# Stefan flow in transport-limited deposition

**Student:** Nickel carbonyl in carbon monoxide deposits nickel by Ni(CO)$_4$ → Ni + 4 CO. Suppose the surface consumes every carbonyl molecule that reaches it. Why is the flux through a gas layer of thickness $d$ not simply $cDx_b/d$?

**Lecturer:** Four gas molecules leave the surface for each one that arrives. Counted in molecules, the net flow is therefore away from the surface, and in the molar-average description this Stefan flow carries carbonyl back with it. To turn that into a formula, take these premises.

1. The gas layer is flat and steady, and all quantities depend on the height $y$ alone. The surface is at $y=0$ and is treated as being at rest. The outer edge is at $y=d$.
2. The layer holds two ideal gases: precursor A with mole fraction $x(y)$, and carrier B with mole fraction $1-x$. Pressure $p$ and temperature $T$ are uniform, so the total number density $c=p/(k_BT)$ is uniform too.
3. No reaction occurs in the gas. At the surface, one A molecule leaves its solid part behind and releases $n\ge 0$ molecules of B.
4. The surface consumes perfectly, $x(0)=0$. The edge composition is fixed, $x(d)=x_b$ with $0<x_b<1$.
5. Diffusion obeys Fick's law relative to the molar-average velocity, with a diffusivity $D$ that does not depend on composition.

Let $J>0$ be the number of A molecules that reach the surface per area and time. Fluxes $N_A$ and $N_B$ count as positive along $+y$, away from the surface.

**Student:** Then $N_A=-J$ at the surface. Why may I use the same value higher up?

**Lecturer:** In a steady layer without gas-phase reaction, no slice gains or loses molecules of either kind. Hence $dN_A/dy=dN_B/dy=0$, and the surface values hold at every height:

$$N_A=-J,\qquad N_B=nJ,\qquad N_A+N_B=(n-1)J .$$

Fick's law in the stated frame gives the flux of A as a carried part plus a diffusive part:

$$N_A=x\,(N_A+N_B)-cD\frac{dx}{dy}.$$

Insert the fluxes:

$$-J=(n-1)xJ-cD\frac{dx}{dy}
\quad\Longrightarrow\quad
cD\frac{dx}{dy}=J\,[1+(n-1)x]. \tag{1}$$

**Student:** I object. At the surface $x=0$, so the flow carries no precursor there, and the arriving flux is pure diffusion. How can the flow change it?

**Lecturer:** It changes the gradient that drives this diffusion. Equation (1) at $y=0$ indeed reads $J=cD\,x'(0)$. But for $n>1$ the same equation says that $x'$ increases with $x$, so the gradient is smallest at the surface. Its average over the layer is fixed at $x_b/d$ by the two boundary values. The surface gradient therefore lies below $x_b/d$, and $J$ lies below $cDx_b/d$.

**Student:** Here is another objection. Carbonyl is heavier than the four CO molecules it releases, because the nickel stays behind. The net mass flow is then towards the surface. Shouldn't the correction have the opposite sign?

**Lecturer:** The sign of the carried part depends on the frame, and so does the diffusive part. Their sum does not. Let $M_A$ and $M_B$ be the molecular masses, $M=xM_A+(1-x)M_B$ the mean mass, $\rho=cM$ the density and $w=xM_A/M$ the mass fraction of A. Differentiation gives

$$\frac{dw}{dy}=\frac{M_AM_B}{M^2}\frac{dx}{dy}.$$

The net mass flux along $+y$ is $(nM_B-M_A)J$. Fick's law relative to the mass-average velocity, with the same $D$, is

$$-M_AJ=w\,(nM_B-M_A)J-\rho D\frac{dw}{dy}.$$

Multiply by $M/M_A$ and insert $w$, $\rho$ and $dw/dy$:

$$-MJ=x\,(nM_B-M_A)J-cDM_B\frac{dx}{dy}.$$

Now move the terms with $J$ to one side. Since $M-xM_A=(1-x)M_B$,

$$cDM_B\frac{dx}{dy}=J\,M_B\,[1-x+nx].$$

Dividing by $M_B$ returns equation (1). The masses have dropped out.

**Student:** Fine. Now integrate it.

**Lecturer:** For $n\ge0$ and $0\le x\le x_b<1$ we have $1+(n-1)x\ge 1-x>0$, so we may divide by the bracket. $J$ is constant, hence

$$J\int_0^d dy=cD\int_0^{x_b}\frac{dx}{1+(n-1)x}.$$

For $n\neq1$ the right-hand integral is a logarithm, and

$$\boxed{J=\frac{cD}{(n-1)d}\,\ln[1+(n-1)x_b]} \tag{2}$$

**Student:** At $n=1$ that is zero divided by zero. And does it return my simple formula for a dilute precursor?

**Lecturer:** Both questions have one answer. Put $s=(n-1)x_b$ and substitute $x=x_bv$ in the integral:

$$J=\frac{cDx_b}{d}\,F(s),\qquad F(s)=\int_0^1\frac{dv}{1+sv}. \tag{3}$$

This form also holds at $n=1$, where $s=0$ and $F=1$. For $s>-1$ the integrand lies between $1$ and $1/(1+s)$, so $F(s)$ does too. Both bounds tend to 1 as $s\to0$. Therefore $J\to cDx_b/d$ when $n\to1$, and $J/(cDx_b/d)\to1$ when $x_b\to0$ at fixed $n$.

For $s\ne0$, $F(s)=\ln(1+s)/s$. The bounds also give the direction of the correction: $F<1$ for $n>1$, and $F>1$ for $n<1$, where the net flow of molecules is towards the surface.

**Student:** You solved for the precursor alone. How do I know that the carrier's balance is satisfied as well?

**Lecturer:** Check it. The mole fractions add up to 1, so the gradient of B is $-dx/dy$, and its flux is

$$N_B=(1-x)(n-1)J+cD\frac{dx}{dy}.$$

With equation (1) this becomes

$$N_B=(1-x)(n-1)J+[1+(n-1)x]J=nJ,$$

as the surface reaction requires.

We also get the profile. Integrating (1) from the surface to height $y$ instead of $d$ gives $(n-1)Jy/(cD)=\ln[1+(n-1)x(y)]$. Dividing by the same relation at $y=d$ yields, for $n\ne1$,

$$1+(n-1)x(y)=[1+(n-1)x_b]^{y/d}. \tag{4}$$

**Student:** Then let's have numbers for the carbonyl.

**Lecturer:** Here $n=4$, and the gas at the outer edge contains 30 percent carbonyl. Let the pressure be 1000 Pa and the gas temperature 400 K. For the model layer, assume a diffusivity of 10 cm$^2$/s and a thickness of 10 mm.

The total number density is $c=p/(k_BT)=$ 1.81 × 10¹⁷ cm$^{-3}$. The flux without Stefan flow would be

$cDx_b/d=$ 5.43 × 10¹⁷ cm$^{-2}$ s$^{-1}$.

With $s=3x_b=$ 0.900, the correction factor is

$F=\ln(1+s)/s=$ 0.713.

Equation (2) therefore gives

$J=$ 3.87 × 10¹⁷ cm$^{-2}$ s$^{-1}$.

**Student:** You assumed both $D$ and $d$. What remains of the result if I dispute them?

**Lecturer:** The flux changes in proportion to $D/d$, but $F$ contains neither quantity. Under the five premises, $n=4$ and the edge composition alone fix the reduction, which is 28.7 percent of the simple estimate. Put the other way, the simple formula overstates the deposition flux by 40.2 percent.

The richer the outer edge is in precursor, the further the flux departs from the simple estimate: downwards for $n=2$ and more strongly for $n=4$, upwards for $n=0$. The curves show $F=J/(cDx_b/d)$ against $x_b$, each at a fixed $n$, and the vertical line marks our edge composition of 30 percent carbonyl.

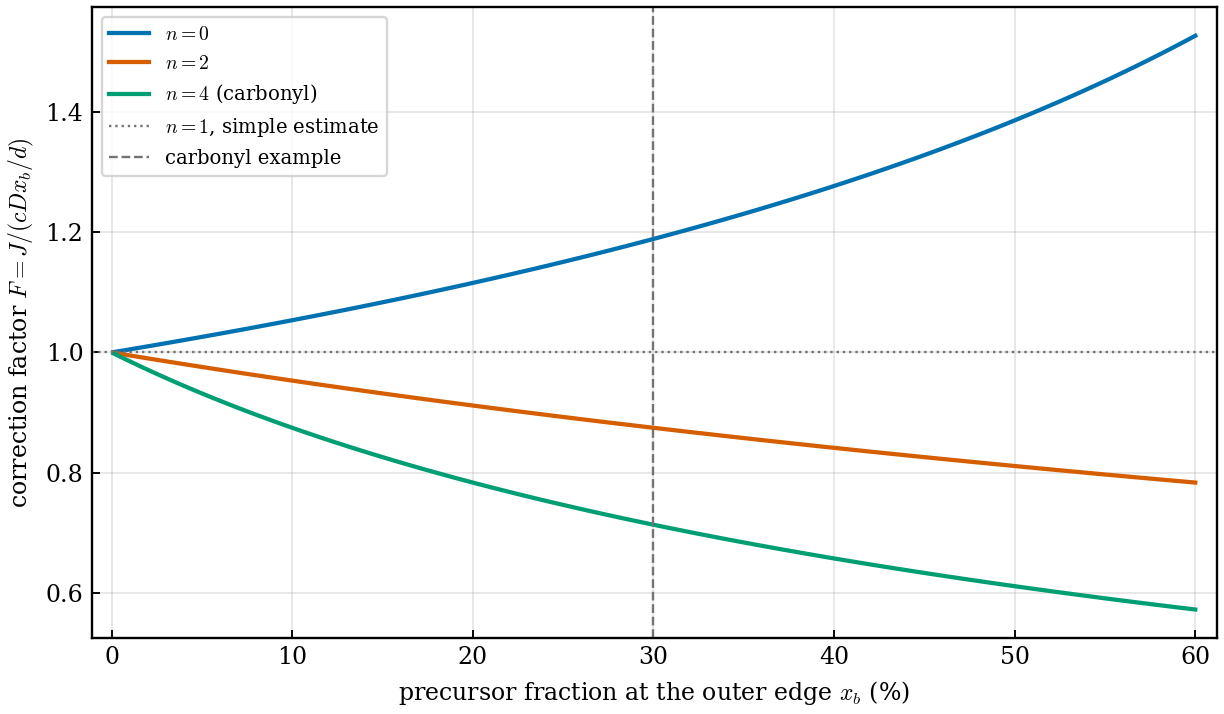

**Student:** And where in the layer can I see the flow at work?

**Lecturer:** At the outer edge, diffusion relative to the molar-average velocity carries $(1+s)J=$ 1.90 $J$ towards the surface, while the Stefan flow carries $sJ=$ 0.900 $J$ away from it. The difference is $J$. At half height, equation (4) gives a carbonyl fraction of 12.6 percent, against 15 percent on a straight line between the boundary values. The profile sags below that line, and its gradient at the surface is smaller by the factor $F$: that is the reduction in the deposition flux.